\section*{How much faster does a tensile nitride film etch because of its stored elastic energy?}

\subsection*{Question}

I have an LPCVD silicon nitride film under about 1 GPa of tension on a Si(001) wafer, and I etch it in hot phosphoric acid at $T=433$ K. The film holds elastic energy that is set free as it dissolves, so I expect it to etch faster than the same film without stress. I know neither the modulus of the film nor the volume that one reaction step removes. I do have three sets of readings. They are made up for this exercise and rounded as data are; all refer to the bath temperature, and each $\pm$ is one standard deviation.

(a) The wafer is $H=0.725\pm0.002$ mm thick and carries $h=200\pm1$ nm of film on one face. That face is concave, and stripping the film removes a curvature $\kappa=0.0127\pm0.0002$ m$^{-1}$.

(b) A fixture bends five coupons so as to add an equal-biaxial strain $x\delta$ to the film, with $x=-2,\dots,2$ and $\delta=0.15$\,\%. The strain scale has a common relative error of 1\,\%. After $t=1200$ s in the acid the etched depths are:

\begin{center}
\begin{tabular}{lccccc}
$x$ & $-2$ & $-1$ & 0 & 1 & 2\\
$d_x$ (nm) & 98.3 & 98.6 & 100.1 & 102.5 & 106.6
\end{tabular}
\end{center}

Each depth has a relative error of 0.1\,\%, and the coupon temperatures scatter independently by 0.03 K.

(c) A piece of film freed from the wafer shrinks in each in-plane direction by $e_r=0.25\pm0.01$\,\%.

What do these numbers say about the effect of the stress, how well do they say it, and can I tell whether stored energy is the cause?

\subsection*{Answer}

Readings (a) and (b) suffice to fix the parameters of a stored-energy rate law, so I will hold (c) back as a test of that law. Since the readings are made up, every inferred value belongs to the model film defined next and is no statement about real silicon nitride.

\subsubsection*{1. The rate law and its upper limit}

Tension counts as positive, and the premises are these.

\begin{enumerate}
\item The film is homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $\nu$. Its surface stays flat and free of traction, so the stress is $s$ along both in-plane axes and zero along the normal.
\item The substrate sets the strain of the film, which stays constant as the film thins.
\item One irreversible surface step limits the etch rate, $R=A\exp(-\Delta G^\ddagger/k_BT)$. The prefactor $A$ and the state of the acid depend neither on stress nor on time.
\item Stress enters the barrier through stored elastic energy alone. The reacting unit has volume $\Omega_0$ and has given up a fraction $f$ of its stored energy on reaching the transition state, with $f$ a constant and $0\le f\le1$.
\end{enumerate}

By Hooke's law the elastic strain along either in-plane axis is $e=(s-\nu s)/E=s/M$, where $M=E/(1-\nu)$ is the biaxial modulus. Both axes take up work as the film is loaded, so the stored energy per volume is
\begin{equation}
w=2\int_0^{s/M}Me\,de=\frac{s^2}{M}=\frac{(1-\nu)s^2}{E}.
\end{equation}
The stress raises the initial state by $\Omega_0w$ and the transition state by $(1-f)\Omega_0w$. The barrier therefore falls by $f\Omega_0w$, and with $R_0$ the rate at zero stress,
\begin{equation}
\ln\frac{R}{R_0}=\frac{\Omega s^2}{Mk_BT}\le\frac{\Omega_0(1-\nu)s^2}{Ek_BT},\qquad \Omega=f\Omega_0. \label{eq:law}
\end{equation}
The right-hand side is the elastic-energy limit, reached when the energy is fully released in the activation step. The law is even in $s$: compression speeds the etch as much as tension of the same size, and the rate is lowest at zero stress.

Equation~\eqref{eq:law} also shows what can be inferred. The fraction $f$ and the volume $\Omega_0$ occur as the product $\Omega$, and $E$ and $\nu$ occur through $M$, so rate data cannot split either pair. The unknowns are $\Omega$, $M$, $R_0$ and the as-deposited stress $s_0$. The number you are after is the logarithmic enhancement at that stress,
\begin{equation}
G=\frac{\Omega s_0^2}{Mk_BT}. \label{eq:G}
\end{equation}
I quote logarithms of ratios, such as $G$, in percent.

\subsubsection*{2. The stress from the curvature}

Give a (001) silicon plate an equal in-plane strain $e$. Zero normal stress requires a normal strain $-2C_{12}e/C_{11}$, and the in-plane stress is then $M_se$ with
\begin{equation}
M_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.
\end{equation}
The compiled values $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018) give $M_s=180.2$ GPa. They are listed without a temperature; I take them to hold at $T$ and to be free of error.

Let $z$ run from the midplane of the wafer towards the film. For small deflections the wafer strain is $e_m-\kappa z$, with $e_m$ the midplane strain. For a thin film, $Mh\ll M_sH$, keep the change in film energy to first order in the strain at $z=H/2$. The energy per area is then, up to a constant,
\begin{equation}
U=M_s\left(He_m^2+\frac{\kappa^2H^3}{12}\right)+2s_0h\left(e_m-\frac{\kappa H}{2}\right).
\end{equation}
Setting $\partial U/\partial\kappa=0$ gives Stoney's formula,
\begin{equation}
s_0=\frac{M_sH^2\kappa}{6h}=1.003\ \mathrm{GPa},
\end{equation}
which does not contain the unknown film modulus.

Throughout, the errors of separate readings are taken as independent and Gaussian and are propagated to first order. I write $\sigma_q$ for the standard deviation of a quantity $q$ and $u_q=\sigma_q/|q|$ for its relative error. The mean bath temperature and the time are taken as free of error. Since $d\ln s_0=d\ln\kappa+2\,d\ln H-d\ln h$,
\begin{equation}
u_s^2=u_\kappa^2+4u_H^2+u_h^2,\qquad u_s=1.74\,\%.
\end{equation}

\subsubsection*{3. The depths give a parabola}

Coupon $x$ carries the stress $s_0+M\delta x$ and loses the depth $d_x=Rt$. Define $y_x=\ln(d_x/d_{\rm ref})$, with the arbitrary reference $d_{\rm ref}=100$ nm. Expanding the square in Eq.~\eqref{eq:law} gives
\begin{equation}
y_x=p_0+p_1x+p_2(x^2-2), \label{eq:fit}
\end{equation}
where
\begin{equation}
p_1=\frac{2\Omega s_0\delta}{k_BT},\qquad p_2=\frac{\Omega M\delta^2}{k_BT},\qquad p_0=\ln\frac{R_0t}{d_{\rm ref}}+G+2p_2. \label{eq:p}
\end{equation}

Each $y_x$ has two sources of error, the depth reading and the temperature of the coupon. For the second I assume an apparent activation energy $E_a=0.6$ eV, a model parameter common to all coupons. Differentiating $-E_a/k_BT$ gives the sensitivity $\beta=E_a/k_BT^2=3.71$\,\% per kelvin. All five points then have the same standard deviation,
\begin{equation}
\sigma=\sqrt{u_d^2+\beta^2\sigma_T^2}=0.150\,\%,
\end{equation}
and enter a least-squares fit with equal weights.

On the five points the functions $1$, $x$ and $x^2-2$ are mutually orthogonal, with sums of squares 5, 10 and 14. The normal equations therefore decouple. The coefficient $p_0$ is the mean of the $y_x$, and
\begin{align}
p_1&=\frac{-2y_{-2}-y_{-1}+y_1+2y_2}{10},\\
p_2&=\frac{2y_{-2}-y_{-1}-2y_0-y_1+2y_2}{14}.
\end{align}
The same orthogonality makes the errors of the three coefficients uncorrelated, with variances $\sigma^2/5$, $\sigma_1^2=\sigma^2/10$ and $\sigma_2^2=\sigma^2/14$. Your depths give
\begin{align}
p_0&=(1.167\pm0.067)\,\%,\\
p_1&=(2.009\pm0.047)\,\%,\\
p_2&=(0.578\pm0.040)\,\%.
\end{align}
The relative errors of slope and quadratic coefficient are $u_1=2.36$\,\% and $u_2=6.92$\,\%. The quadratic coefficient is positive, as stored energy requires, and lies 14 standard deviations from zero.

Two degrees of freedom remain to test the shape. The vectors $(-1,2,0,-2,1)$ and $(1,-4,6,-4,1)$ are orthogonal to each other and to the three fitted functions, so they span the residuals. With $c_3$ and $c_4$ their scalar products with the list of the $y_x$,
\begin{equation}
\chi^2=\frac{1}{\sigma^2}\left(\frac{c_3^2}{10}+\frac{c_4^2}{70}\right)=1.23.
\end{equation}
This is below the expectation value of 2, so the data give no reason to go beyond a parabola.

\subsubsection*{4. Inverting for the parameters}

The first relation in Eq.~\eqref{eq:p} gives $\Omega$, the ratio of the first two gives $M$, and Eq.~\eqref{eq:G} then gives $G$:
\begin{equation}
\Omega=\frac{k_BT\,p_1}{2s_0\delta},\qquad M=\frac{2s_0p_2}{\delta\,p_1},\qquad G=\frac{p_1^2}{4p_2}. \label{eq:inv}
\end{equation}
The parabola has its minimum at $x=-x_0$, where $x_0=p_1/2p_2=1.74$. In this model the minimum is the stress-free state, so the as-deposited elastic strain is $e_0=s_0/M=x_0\delta$. The enhancement $G$ is the height of the parabola at $x=0$ above its minimum. Rescaling the horizontal axis does not change a height, which is why neither $s_0$ nor $\delta$ appears in the last formula.

The values are $\Omega=39.9$ \AA$^3$, $M=385$ GPa and $G=1.75$\,\%. The relation for $p_0$ gives $R_0=0.08190$ nm/s. With $M$ known, the thin-film premise can be checked: $Mh/M_sH=0.059$\,\%. The stresses of the coupons and the residuals of the fit are:

\begin{center}
\begin{tabular}{rcc}
$x$ & stress (GPa) & residual of $y_x$ (\%)\\
$-2$ & $-0.15$ & $-0.02$\\
$-1$ & $0.43$ & $0.01$\\
0 & $1.00$ & $0.09$\\
1 & $1.58$ & $-0.13$\\
2 & $2.16$ & $0.05$
\end{tabular}
\end{center}

The fitted stress changes sign between the first two coupons, so $R_0$ is obtained by interpolation.

The film stress $s$ is varied in the figure at $T=433$ K, with the fitted $\Omega$, $M$ and $R_0$ held fixed; the curve is the stored-energy law, and the points are the five depths, plotted as $\ln(d_x/R_0t)$ at their inferred stresses. At the as-deposited stress $s_0=1.00$ GPa the parabola lies $G=1.75$\,\% above its minimum. Only one coupon falls on the compressive side, so the rise of the curve there comes mainly from the form of the law.

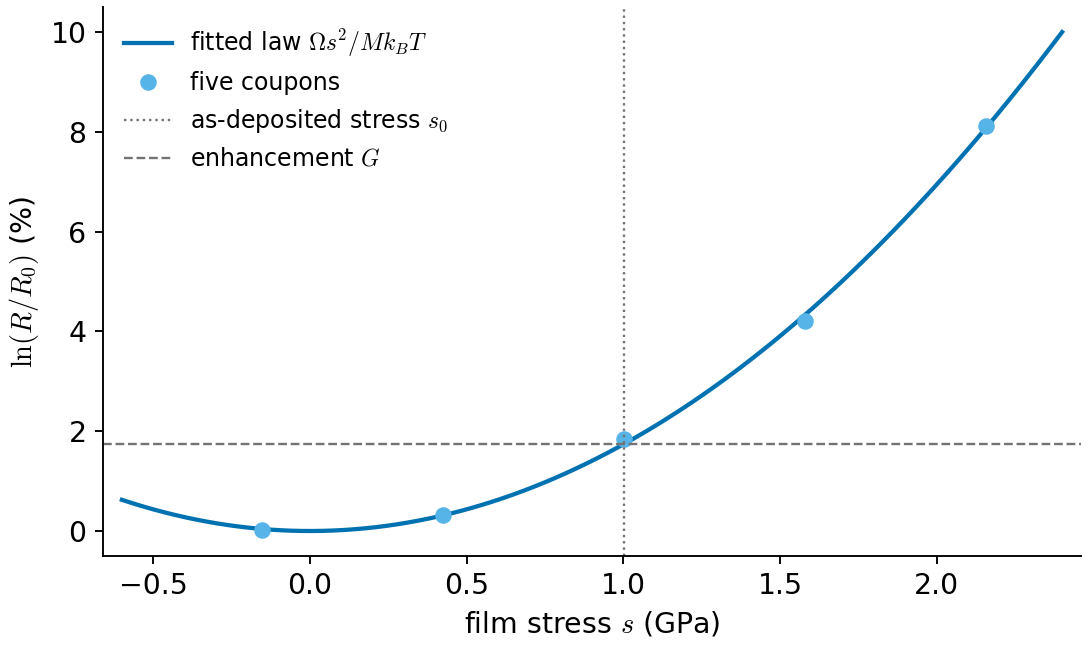

\subsubsection*{5. How the errors carry through}

Each formula in Eq.~\eqref{eq:inv} is a product of powers of four independent quantities. Taking logarithms and differentiating gives
\begin{equation}
\begin{pmatrix}d\ln\Omega\\ d\ln M\\ d\ln G\end{pmatrix}
=\begin{pmatrix}1&0&-1&-1\\ -1&1&1&-1\\ 2&-1&0&0\end{pmatrix}
\begin{pmatrix}d\ln p_1\\ d\ln p_2\\ d\ln s_0\\ d\ln\delta\end{pmatrix}.
\end{equation}
Call the matrix $J$. The covariance matrix of the three logarithms is $J\,\mathrm{diag}(u_1^2,u_2^2,u_s^2,u_\delta^2)\,J^{\mathsf T}$, whose diagonal is
\begin{align}
u_\Omega^2&=u_1^2+u_s^2+u_\delta^2,\\
u_M^2&=u_1^2+u_2^2+u_s^2+u_\delta^2,\\
u_G^2&=4u_1^2+u_2^2.
\end{align}
Hence
\begin{align}
\Omega&=(39.9\pm1.2)\ \text{\AA}^3,\\
M&=(385\pm29)\ \mathrm{GPa},\\
G&=(1.75\pm0.15)\,\%.
\end{align}
The volume has the smallest relative error of the three because it does not involve $p_2$, the least certain of the four inputs. The errors of $\Omega$ and $M$ are correlated: the covariance of their logarithms is $u_\delta^2-u_1^2-u_s^2$, which makes a correlation coefficient of $-0.32$. Both are also correlated with $s_0$, so their error bars must not be inserted into Eq.~\eqref{eq:G} as if they were independent.

To see what controls the error of $G$, write $dG=x_0\,dp_1-x_0^2\,dp_2$. Then
\begin{equation}
\sigma_G=\sigma\sqrt{\frac{x_0^2}{10}+\frac{x_0^4}{14}}.
\end{equation}
Since $x_0=e_0/\delta$, a narrower strain range is costly: halving $\delta$ would multiply $\sigma_G$ by 3.5. A better curvature reading would leave $\sigma_G$ unchanged. In the same way $d\ln R_0=dp_0-x_0\,dp_1+(x_0^2-2)\,dp_2$, so the relative error of $R_0$ is
\begin{equation}
u_{R_0}=\sigma\sqrt{\frac15+\frac{x_0^2}{10}+\frac{(x_0^2-2)^2}{14}}=0.11\,\%.
\end{equation}

The linearisation can be checked at the next order. Relative shifts $r_1$ and $r_2$ of $p_1$ and $p_2$ multiply $G$ by $(1+r_1)^2/(1+r_2)$, whose second-order part is $(r_1-r_2)^2$. Its mean is $u_1^2+u_2^2=0.53$\,\%, less than a tenth of $u_G=8.4$\,\%.

A systematic error behaves differently. Suppose the coupons sit in order of strain along a temperature gradient, so that coupon $x$ is warmer by $\theta x$. This adds $\beta\theta x$ to $y_x$. The whole addition goes into $p_1$, while $p_2$ and $\chi^2$ stay as they were, so the fit gives no warning. To first order $\Omega$ changes by the fraction $\beta\theta/p_1$ and $G$ by twice that. A step of $\theta=\sigma_1/\beta=0.013$ K between neighbours already shifts the slope by one standard deviation. The error bars above rest on the premise that there is no such gradient.

\subsubsection*{6. Is the effect even in the stress?}

A good parabola does not establish premise 4. Suppose the transition state has an in-plane deformation of its own, on which the stress does the work $Vs$, with $V$ a constant volume of either sign. The law becomes
\begin{equation}
\ln\frac{R}{R_0}=\frac{Vs}{k_BT}+\frac{\Omega s^2}{Mk_BT}.
\end{equation}
This is again of the form of Eq.~\eqref{eq:fit}, with the same expression for $p_2$ but with
\begin{equation}
p_1=\frac{(VM+2\Omega s_0)\,\delta}{k_BT}.
\end{equation}
Two coefficients cannot fix the three unknowns $\Omega$, $M$ and $V$. The odd term moves the minimum of the rate away from zero stress, and the depths do not say where zero stress lies.

Reading (c) supplies that position. If $V=0$, the shrinkage on release must equal the strain inferred from the minimum,
\begin{equation}
e_0=\frac{\delta\,p_1}{2p_2}=(0.261\pm0.019)\,\%,
\end{equation}
whose relative error is $(u_1^2+u_2^2+u_\delta^2)^{1/2}$. Your $e_r=0.25\pm0.01$\,\% agrees with it within one standard deviation.

To turn the agreement into a bound, leave $V$ free and use $M=s_0/e_r$. Put $x_r=e_r/\delta$, whose relative error is $(u_{e_r}^2+u_\delta^2)^{1/2}$. Solving the expressions for $p_1$ and $p_2$ gives the even part $Q$ and the odd part $L$ of the enhancement at $s_0$:
\begin{equation}
Q=\frac{\Omega s_0^2}{Mk_BT}=p_2x_r^2,\qquad L=\frac{Vs_0}{k_BT}=x_r(p_1-2p_2x_r).
\end{equation}
Differentiating with respect to the independent quantities $p_1$, $p_2$ and $x_r$ gives
\begin{align}
\sigma_Q^2&=x_r^4\sigma_2^2+4p_2^2x_r^2\sigma_{x_r}^2,\\
\sigma_L^2&=x_r^2\sigma_1^2+4x_r^4\sigma_2^2+(p_1-4p_2x_r)^2\sigma_{x_r}^2.
\end{align}
The results are $Q=(1.61\pm0.17)$\,\% and $L=(0.14\pm0.27)$\,\%. The odd part is zero within its error, while the even part stays more than five standard deviations above zero. Including the error of $s_0$,
\begin{equation}
V=\frac{Lk_BT}{s_0}=(0.008\pm0.016)\ \text{\AA}^3.
\end{equation}
The test is this sharp because the ratio of the odd to the even term is $V/\Omega e$, with the small elastic strain in the denominator. At $s_0$ a volume as small as $V=\Omega e_0=0.10$ \AA$^3$ would match the whole stored-energy effect.

\subsubsection*{7. What the limit means for this film}

The readings are consistent with stored energy acting alone. On that premise the as-deposited tension raises the etch rate by $\exp(G)-1=1.8$\,\%, as much as warming the bath by $G/\beta=0.47$ K. Because the law is quadratic, a stress of 300 MPa of either sign would give $\ln(R/R_0)=0.16$\,\% in the same film.

If the energy is fully released in the activation step, the inferred $\Omega$ is the volume of the reacting unit; for partial release it is a lower bound on that volume. Conversely, by Eq.~\eqref{eq:law}, stored energy can double the rate at the stress $s_0$ in a film of this modulus only if
\begin{equation}
\Omega_0\ge\frac{Mk_BT\ln2}{s_0^2}=1.6\ \mathrm{nm}^3,
\end{equation}
which is 40 times the volume whose elastic energy, according to your depths, is released in one activation step.